Appendix: Isotropic scattering in the recoil-rate law, with oxygen recoils in β-Ga₂O₃

A neutron that scatters elastically from an oxygen nucleus in a β-Ga₂O₃ drift region hands part of its kinetic energy to that nucleus. For a power-law neutron spectrum the rate of oxygen recoils above a threshold energy T has a closed form. One of its premises is that scattering is isotropic in the centre-of-mass frame. This appendix locates that premise in the derivation, replaces it by an angular distribution with a non-zero mean cosine, and evaluates the resulting change for oxygen.

1. Premises and conventions

The neutron flux per unit energy is φ(E) = φ₀E^(−g) with g > 1, at all energies that can produce a recoil above T. The elastic cross section s is independent of energy. The kinematics is non-relativistic, and the target nucleus is free and initially at rest. A is the ratio of the target mass to the neutron mass, μ is the cosine of the neutron scattering angle in the centre-of-mass frame, and R(T) is the number of recoils above T per target atom and unit time.

Let v be the neutron speed before the collision. The centre of mass moves with speed V = v/(1+A), and in its frame the target has speed V before and after the collision. Back in the laboratory, the struck nucleus has velocity components V(1−μ) along the beam and V√(1−μ²) across it, up to a sign. The sum of their squares is 2V²(1−μ), so the recoil energy is

T′ = kEy,  with k = 4A/(1+A)² and y = (1−μ)/2.   (1)

The variable y runs from 0 for forward scattering to 1 for backscattering. It is the fraction of the largest possible energy transfer kE that the nucleus receives.

2. Where isotropy enters

Take first an angular distribution that does not depend on E, and hold y fixed. By equation (1) the recoil exceeds T if E > T/(ky). The flux above that energy is

∫ φ₀E^(−g) dE from T/(ky) to ∞ = φ₀(T/k)^(1−g) y^(g−1)/(g−1).   (2)

Multiplying by s and averaging over the scattering angle gives

R(T) = φ₀ s (T/k)^(1−g) ⟨y^(g−1)⟩/(g−1).   (3)

The integrand is non-negative, so the order of the energy and angle integrations does not matter. Equation (3) holds for every energy-independent angular distribution. The dependence on T is therefore fixed before anything is said about angles; the angular distribution enters through the single number ⟨y^(g−1)⟩.

Isotropy means that μ is uniform on (−1, 1), hence y is uniform on (0, 1), and ⟨y^(g−1)⟩ = 1/g. This gives the isotropic law

R₀(T) = φ₀ s (T/k)^(1−g)/[g(g−1)].   (4)

The factor 1/g in equation (4) is the whole contribution of the isotropy premise. Dividing (3) by (4) gives the correction factor

R/R₀ = g⟨y^(g−1)⟩.   (5)

3. The first correction

Expand the probability density of μ in Legendre polynomials:

p(μ) = ½[1 + 3bμ + 5a₂P₂(μ) + …],  b = ⟨μ⟩,  a₂ = ⟨P₂(μ)⟩.   (6)

The first correction keeps the term in b. With μ = 1−2y, the density of y becomes 1 + 3b(1−2y), and

⟨y^(g−1)⟩ = 1/g + 3b[1/g − 2/(g+1)] = (1/g)[1 − 3b(g−1)/(g+1)].

Hence

R/R₀ = 1 − δ,  δ = 3b(g−1)/(g+1).   (7)

Positive b, which means a forward preference, lowers the recoil rate, because forward scattering transfers less energy. A density linear in μ is non-negative on the whole interval if |b| ≤ 1/3. At the upper end, b = 1/3, equation (7) gives R/R₀ = 2/(g+1).

The steepness of the spectrum controls how strongly b acts. As g approaches 1, y^(g−1) approaches 1 for every y > 0, and δ tends to zero. In a steeper spectrum the additional high-energy neutrons needed to compensate for a small y are scarcer, and the coefficient of b grows.

The next term of (6) contributes

5a₂(g−1)(g−2)/[(g+1)(g+2)]   (8)

to R/R₀. It vanishes at g = 2. There the truncation costs nothing at all: equation (5) becomes R/R₀ = 2⟨y⟩ = 1 − b for any energy-independent angular distribution, which is also what (7) gives.

4. A mean cosine that depends on energy

Let the density remain linear in μ, but let b be a function of E. At a fixed neutron energy, write x = T/(kE). The recoil exceeds T if μ < 1−2x, which has the probability

½∫ (1+3bμ) dμ from −1 to 1−2x = (1−x)(1−3bx).   (9)

The term without b reproduces R₀ when it is integrated over the spectrum. In the other term, the substitution E = T/(kx) turns the energy integral into one over x from 0 to 1. The result has the form of (7), with b replaced by a weighted mean:

δ(T) = 3b̄(T)(g−1)/(g+1),
b̄(T) = g(g+1) ∫ x^(g−1)(1−x) b(T/(kx)) dx from 0 to 1.   (10)

The weight g(g+1)x^(g−1)(1−x) integrates to 1, and its mean value of x is g/(g+2). This singles out the neutron energy

E* = (T/k)(g+2)/g.   (11)

If b is a linear function of 1/E over the contributing energies, then b̄(T) = b(E*). If b is a convex function of 1/E, Jensen's inequality gives b̄(T) ≥ b(E*), so that reading b at E* gives a lower bound on the correction.

Equation (10) also shows what happens to the power law. A constant b multiplies the rate by a constant and leaves the exponent 1−g intact. If b rises with energy, b̄ rises with T, and the recoil spectrum becomes steeper than the isotropic law predicts.

5. Size for oxygen recoils in β-Ga₂O₃

For an oxygen mass of 15.995 amu, A = 15.86 and k = 0.2232. Under the premises of section 1, the nucleus enters the kinematics through A alone. The remaining parameters are assumed, so the numbers below belong to a model of an oxygen-containing drift layer. The spectral exponent is assumed to be g = 1.5.

Constant mean cosine. With an assumed b = 0.3 at all energies, equation (7) gives δ = 0.180. The isotropic law then exceeds the corrected rate by 22.0 percent of the corrected rate, at every threshold.

The second Legendre term can be compared with this. For an assumed a₂ = 0.1, expression (8) equals −0.0143, which is less than a tenth of δ in magnitude and lowers the rate further. The density with both terms is positive, since 9b² < 30a₂(1−5a₂/2) for these values.

Mean cosine rising with energy. Now drop the a₂ term and let

b(E) = b_m E/(E+E_c),   (12)

with an assumed high-energy value b_m = 0.3 and an assumed crossover energy E_c = 2 MeV. This describes scattering that is isotropic at low energy and acquires a forward preference as E grows. Since b_m < 1/3, the density is positive at every energy. Inserting (12) in (10) gives

b̄(T) = g(g+1) b_m ∫ x^(g−1)(1−x)/(1+rx) dx from 0 to 1,  r = kE_c/T.   (13)

To attach event numbers to the correction, write the flux as φ(E) = (F₁/E₁)(E/E₁)^(−g) with E₁ = 1 MeV, so that φ₀ = F₁E₁^(g−1). The assumed values are F₁ = 0.005 cm⁻² s⁻¹, s = 10⁻²⁴ cm² and a layer with N = 5 × 10¹⁹ oxygen atoms. For an exposure time t = 10⁸ s, the expected number of recoils in the isotropic model is

n₀ = N t F₁ s [T/(kE₁)]^(1−g)/[g(g−1)],   (14)

and the corrected number is n = n₀(1−δ). Three thresholds give:

T = 0.1 MeV
  lowest contributing neutron energy T/k: 0.448 MeV
  weighted mean cosine b̄: 0.119
  reduction δ: 7.16 percent
  expected recoils: n₀ = 49.8, n = 46.2

T = 1 MeV
  lowest contributing neutron energy T/k: 4.48 MeV
  weighted mean cosine b̄: 0.254
  reduction δ: 15.2 percent
  expected recoils: n₀ = 15.7, n = 13.4

T = 5 MeV
  lowest contributing neutron energy T/k: 22.4 MeV
  weighted mean cosine b̄: 0.289
  reduction δ: 17.3 percent
  expected recoils: n₀ = 7.04, n = 5.82

The reduction grows with the threshold and stays below the constant-b value, because b(E) < b_m at every finite energy. The relative reduction does not depend on F₁, s, N or t, which cancel in n/n₀. It depends on the assumed g, b_m and E_c, and on k and T through the ratio r.

The shortcut of equation (11) can be checked at T = 1 MeV. There E* = 10.5 MeV and b(E*) = 0.252, compared with b̄ = 0.254 from the integral. The shortcut lies below the integral, as it must: as a function of 1/E, equation (12) reads b_m/(1+E_c/E), which is convex.

The reduction δ climbs with the threshold towards the constant-b value, while the shortcut runs below the integral and closes in on it at high thresholds. Plotted against T are δ from the weighted mean b̄(T) of equation (13) and δ with b̄ replaced by b(E*), for oxygen recoils with g = 1.5, b_m = 0.3 and E_c = 2 MeV held fixed; the horizontal line marks δ for b = b_m at all energies.

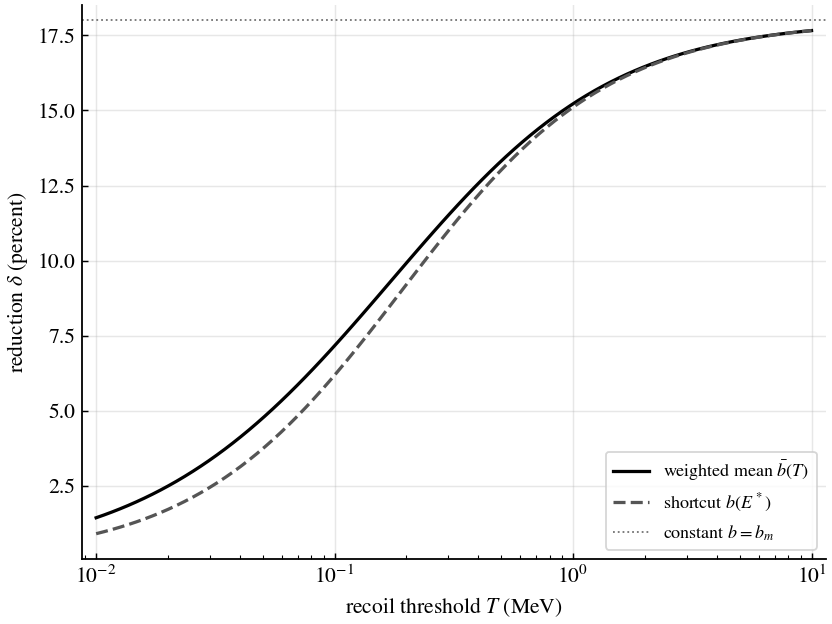

The change of slope follows from the first and last thresholds. Suppose that the corrected rates at these two points are interpreted with the isotropic law. The inferred exponent is

g′ = g − ln[(1−δ_c)/(1−δ_a)]/ln(T_c/T_a),   (15)

where a and c label the lower and the upper threshold. Its value is 1.530, compared with g = 1.5 in the spectrum that was put in. An angular distribution that turns forward with energy thus appears as a steeper neutron spectrum when isotropy is taken for granted.

6. Result

Isotropy supplies the factor 1/g in the recoil-rate law. To first order in the Legendre expansion, dropping it multiplies the rate by 1 − 3b̄(g−1)/(g+1), where b̄ is the mean cosine weighted according to equation (10). In the oxygen model with the energy-dependent cosine (12), this removes 7.16 percent of the recoils above 0.1 MeV and 17.3 percent of those above 5 MeV.